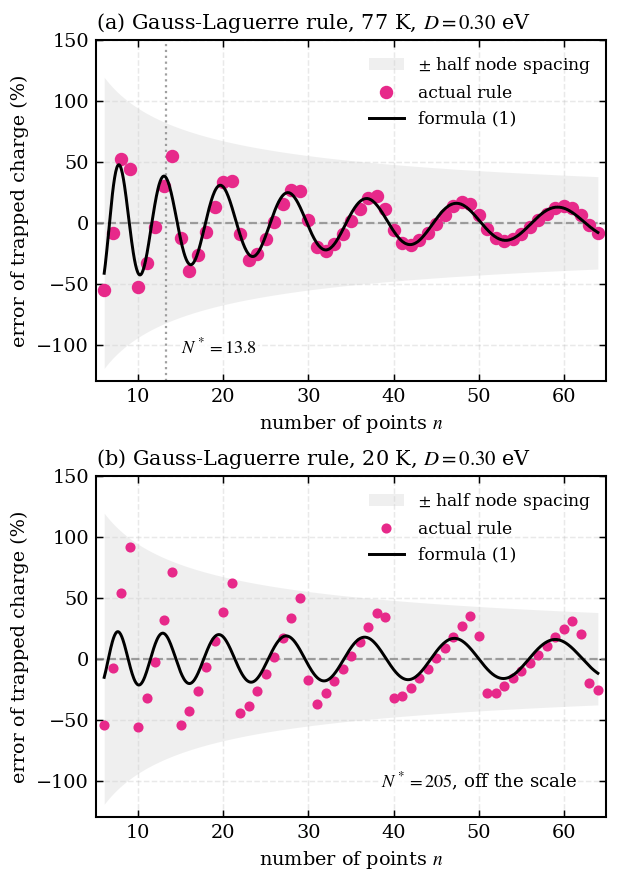

**Identify.** Cover the black curves and the panel titles, and look only at the magenta dots. Take four stretches:

- P: panel (a), $n$ = 6 to 14
- Q: panel (a), $n$ = 40 to 64
- R: panel (b), $n$ = 6 to 14
- S: panel (b), $n$ = 40 to 64

Three belong to one family of shapes and one to another. Which is the odd one out, and what does its shape say about the step being integrated?

**What the dots are.** A model semiconductor has electron traps whose density falls exponentially below the band edge, with decay energy $W$ = 80 meV. The Fermi level lies $D$ = 0.30 eV below the edge. The trapped charge is computed by adding up the occupation at $n$ chosen energies, the nodes, each with a weight. A dot shows how far that sum lies above or below the exact integral.

**Line of reasoning.** Follow the dots in (b) from $n$ = 15. They climb steadily to $n$ = 21, then collapse in a single step. Adding points shifts the nodes towards the band edge, and here one has crossed the Fermi level: it was counted as full and is now counted as empty.

The size of the collapse supports this. It is about 105 percentage points, and it also cancelled one ordinary upward step of about 25, so the crossing cost about 130. That is the full height of the grey band at this $n$, which is the node spacing in units of $W$. One node's entire share of the charge has gone.

P, R and S all show this saw: slow climb, abrupt fall. **Q is the odd one out.** Its falls take about as long as its climbs.

The thermal width of the step explains the difference. Near $n$ = 55 the grey band is about 80 % high in total, so the nodes are about 64 meV apart. The crests in S are 12 points apart, so each added point moves the nodes by roughly 5 meV. Occupation drops from 90 % to 10 % over $4.4\,kT$, which is 29 meV at 77 K and 7.6 meV at 20 K. A node therefore needs five or six steps to cross the Fermi level in Q, but only one or two in S. Compare the falls just after $n$ = 48 in the two panels.

**Where the simple formula serves.** Now uncover the black curves. For $kT\ll W$ they follow

$$\text{relative error}\approx-4\pi r\,e^{-\sqrt{N/N^*}}\cos\!\left(4\sqrt{uN}-\pi r\right),$$

with $r=kT/W$, $u=D/W$, $N=n+\tfrac12$ and $N^*=u/(2\pi r)^2$. This is a single wave with a slowly changing amplitude. It comes from the poles of the Fermi function, its singularities at complex energies, and the formula keeps only the nearest pair. The next pair would add a fraction of about $e^{-2\sqrt{N/N^*}}$ to this same wave. Also missing are the overtones that turn a wave into a saw; the first is roughly $e^{-\sqrt{N/N^*}}$ of the wave kept.

So $N^*$ itself, the dotted line in (a), is too early: the dot just to its right stands far above the curve. By $n$ = 40, $N/N^*$ is $40.5/13.8\approx2.9$ and the two fractions have fallen to about 0.03 and 0.18. From there to the end of panel (a), the curve gives each error to within about six percentage points and follows the crests closely.

Panel (b) ends at $N/N^*=64.5/205\approx0.31$, where the fractions are still 0.33 and 0.57. The formula keeps the rhythm of the saw but misses its height. It even gets the effect of cooling backwards at small $n$: compare the first crest of the black curve in the two panels, then the highest dot. The prefactor $r$ shrinks each pair's contribution, but the sharper step brings many more pairs into play, and the real error grows.

**The range.** For this trap depth, use the formula from about $N=3N^*$ upwards. At 77 K that means 40 points or more, checked here up to 64. At 20 K the same criterion would ask for about 600, far beyond the plot. Below the range, take the grey band as the scale of the possible error.

All this concerns the integration, with equilibrium occupation assumed. In a real device at 77 K, thermal emission from traps this deep could take over a year, so the charge would depend on how the traps were filled.